# How slow may the sensor of a tunable mirror be?

**Lecturer:** Here is the problem.

> An aluminium filter mirror is modelled as a rigid plate of area $A$ = 10⁻⁸ m² on a linear spring. It faces a fixed electrode across a rest gap $g$ = 2000 nm. The assumed model parameters are spring constant $k$ = 2 N/m, mass $m$ = 3 × 10⁻¹¹ kg and damping coefficient $b$ = 3.6 × 10⁻⁶ kg/s at the operating point. A voltage is to hold the mirror at $x_0$ = 1200 nm, measured from rest towards the electrode. An optical sensor reads the position through a first-order lag $\tau$, and the voltage is corrected in proportion to the reading.
>
> (a) Find the holding voltage and the net stiffness at $x_0$.
> (b) Which sensor lags allow stabilisation?
> (c) For $\tau$ = 400 ns, find the permitted feedback stiffness and voltage gain.
>
> Take a uniform field in the gap, a voltage source without delay, and sensing light that exerts no force. Consider small deviations from $x_0$.

**Student:** Part (a) looks impossible. Beyond a third of the gap the plate snaps in, so what is there to hold?

**Lecturer:** There is still an equilibrium, but it is unstable at fixed voltage. The attractive force is

$$F=\frac{\varepsilon_0 A V^2}{2(g-x)^2},$$

and balance at $x_0$ requires $F=kx_0$. Therefore

$$V_0=(g-x_0)\sqrt{\frac{2kx_0}{\varepsilon_0 A}},$$

which gives $V_0$ = 5.89 V. Now move the plate slightly at fixed voltage. The force grows at the rate

$$\frac{\partial F}{\partial x}=\frac{2F}{g-x_0}=\frac{2kx_0}{g-x_0}.$$

Subtract this from the spring constant. The net stiffness is $-K_n$, with

$$K_n=\frac{2kx_0}{g-x_0}-k=\frac{k(3x_0-g)}{g-x_0}.$$

It is positive for $g/3<x_0<g$. Here

$K_n$ = (2 N/m)(3 · 1200 nm − 2000 nm)/(2000 nm − 1200 nm) = 4 N/m.

**Student:** So the feedback must supply more than $K_n$ of positive stiffness. Isn't that the whole answer?

**Lecturer:** It would settle the static balance, but the reading arrives late. Let $\xi=x-x_0$ be the deviation and $y$ its reading. Set $V=V_0-Gy$ with $G>0$, so that the voltage drops when the mirror is read as too close. Since $F\propto V^2$, we have $\partial F/\partial V=2F/V_0=2kx_0/V_0$. To first order,

$$m\ddot\xi+b\dot\xi-K_n\xi=-Ky,\qquad \tau\dot y+y=\xi,\qquad K=\frac{2kx_0}{V_0}\,G.$$

$K$ is the added feedback stiffness. Inserting $\xi,y\propto e^{st}$ gives $(ms^2+bs-K_n)(\tau s+1)+K=0$, or

$$m\tau s^3+(m+b\tau)s^2+(b-K_n\tau)s+(K-K_n)=0.$$

The deviation dies out if all three roots have negative real parts.

**Student:** And you'll now quote a stability criterion at me.

**Lecturer:** We can prove it. Call the coefficients $a_3,a_2,a_1,a_0$, with $a_3>0$. A real cubic has a real root, say $-p$, so it factors as $a_3(s+p)(s^2+qs+r)$. Stability means $p,q,r>0$. Comparing coefficients,

$$\frac{a_2}{a_3}=p+q,\quad \frac{a_1}{a_3}=pq+r,\quad \frac{a_0}{a_3}=pr,$$

$$\frac{a_2a_1-a_3a_0}{a_3^2}=q\,(p^2+pq+r).$$

If $p,q,r>0$, then all coefficients are positive and $a_2a_1>a_3a_0$. Conversely, positive coefficients exclude a real root $s\ge 0$, so $p>0$, and then $a_0>0$ gives $r>0$. The bracket equals $p^2+a_1/a_3>0$, so $a_2a_1>a_3a_0$ forces $q>0$.

For our cubic the conditions are $K>K_n$, $b>K_n\tau$ and

$$(m+b\tau)(b-K_n\tau)>m\tau(K-K_n).$$

Solving the last one for $K$ and joining it to the first gives

$$K_n<K<\frac{b}{\tau}+\frac{b^2}{m}-\frac{bK_n\tau}{m}.$$

The width of this window is

$$\left(b-K_n\tau\right)\left(\frac1\tau+\frac bm\right).$$

It is positive precisely when

$$\boxed{\tau<\tau_{\max}=\frac{b}{K_n}}$$

For (b), $\tau_{\max}$ = (3.6 × 10⁻⁶ kg/s)/(4 N/m) = 900 ns. The units agree because 1 N/m = 1 kg/s². The limit itself is excluded, since the window has zero width there.

**Student:** I don't believe it. The mass has dropped out! A heavy mirror runs away slowly, so it should tolerate a slow sensor. Surely the lag has to beat the runaway time, nothing more.

**Lecturer:** Let's compute that time. Without feedback, $ms^2+bs-K_n=0$ has the positive root

$$s_+=\frac{-b+\sqrt{b^2+4mK_n}}{2m},$$

so the deviation grows by a factor $e$ in $1/s_+$ = 3225 ns.

**Student:** Then a sensor with a lag of 2000 ns is fast enough. It beats the runaway.

**Lecturer:** Put it into the cubic. The coefficient of $s$ becomes

$b-K_n\tau$ = 3.6 × 10⁻⁶ kg/s − (4 N/m)(2000 ns) = −4.40 × 10⁻⁶ kg/s.

It is negative, so the mirror is unstable.

**Student:** Then I turn up the gain.

**Lecturer:** Where is $K$ in that coefficient?

**Student:** It isn't there. It sits in the constant term alone. So no gain repairs the sign.

**Lecturer:** Right. Your runaway test is too lenient for any positive mass. From $bs_+=K_n-ms_+^2<K_n$ we get $1/s_+>b/K_n$. More mass lengthens the runaway time but leaves the lag limit where it was. What the mass does change is the gain window: at fixed $b$, $K_n$ and $\tau<\tau_{\max}$, its width shrinks as $m$ grows.

Both upper bounds on $K$ meet the lower bound $K_n$ at the same lag, $\tau_{\max}$ = 900 ns. They are plotted against $\tau$ for the model mass $m$ = 3 × 10⁻¹¹ kg and for a tenth of it, with $b$ = 3.6 × 10⁻⁶ kg/s and $K_n$ = 4 N/m held fixed. To the left of the meeting point, the permitted $K$ lies between the lower bound and the upper bound for each mass, and the lighter mirror has the wider window.

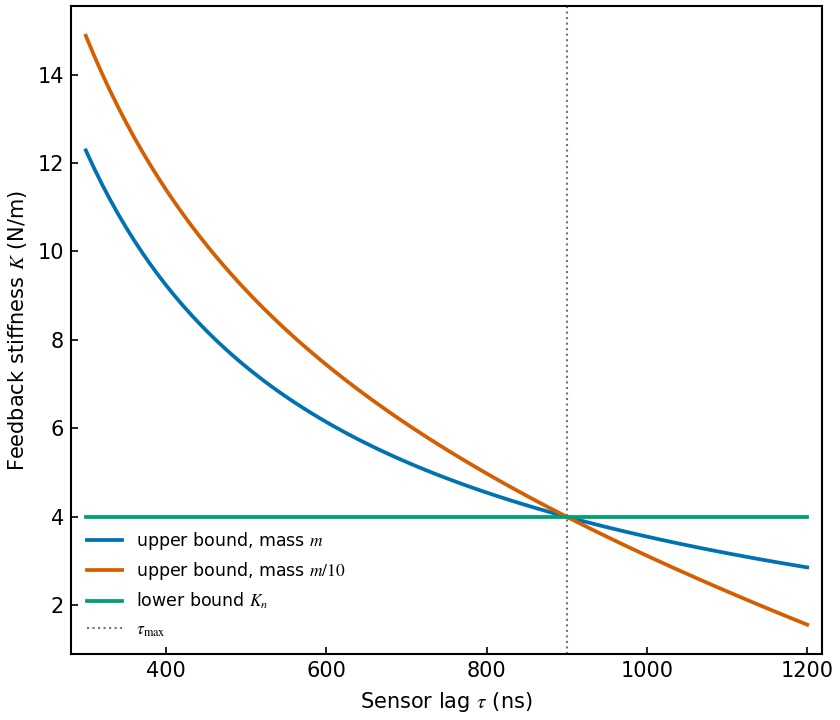

**Student:** Fine. For (c), 400 ns is below the limit. The upper bound has three terms:

- $b/\tau$ = 9 N/m
- $b^2/m$ = 0.432 N/m
- $bK_n\tau/m$ = 0.192 N/m

Adding the first two and subtracting the third, I get

4 N/m < $K$ < 9.24 N/m.

**Lecturer:** And the gain that the electronics must provide?

**Student:** From $G=KV_0/(2kx_0)$, the range is

4.91 × 10⁶ V/m < $G$ < 1.13 × 10⁷ V/m.

But why should I trust the middle of the window?

**Lecturer:** Test it with $K$ = 6 N/m. Solving the cubic numerically gives one real root, $s$ = −2.58 × 10⁶ s⁻¹, and a complex pair with real part −1.98 × 10⁴ s⁻¹. All real parts are negative. The oscillation about $x_0$ decays by a factor $e$ in 5.06 × 10⁻⁵ s.

**Student:** So the answers are these:

| Quantity | Result |
|---|---|
| Holding voltage $V_0$ | 5.89 V |
| Net stiffness $-K_n$ | −4 N/m |
| Sensor lag $\tau$ | below 900 ns |
| Feedback stiffness $K$ at 400 ns | 4 to 9.24 N/m, ends excluded |
| Voltage gain $G$ at 400 ns | 4.91 × 10⁶ to 1.13 × 10⁷ V/m, ends excluded |

**Lecturer:** Yes, for this model mirror. And if you move $x_0$ closer to the electrode with $k$, $g$ and $b$ unchanged, $K_n$ rises and the permitted lag falls.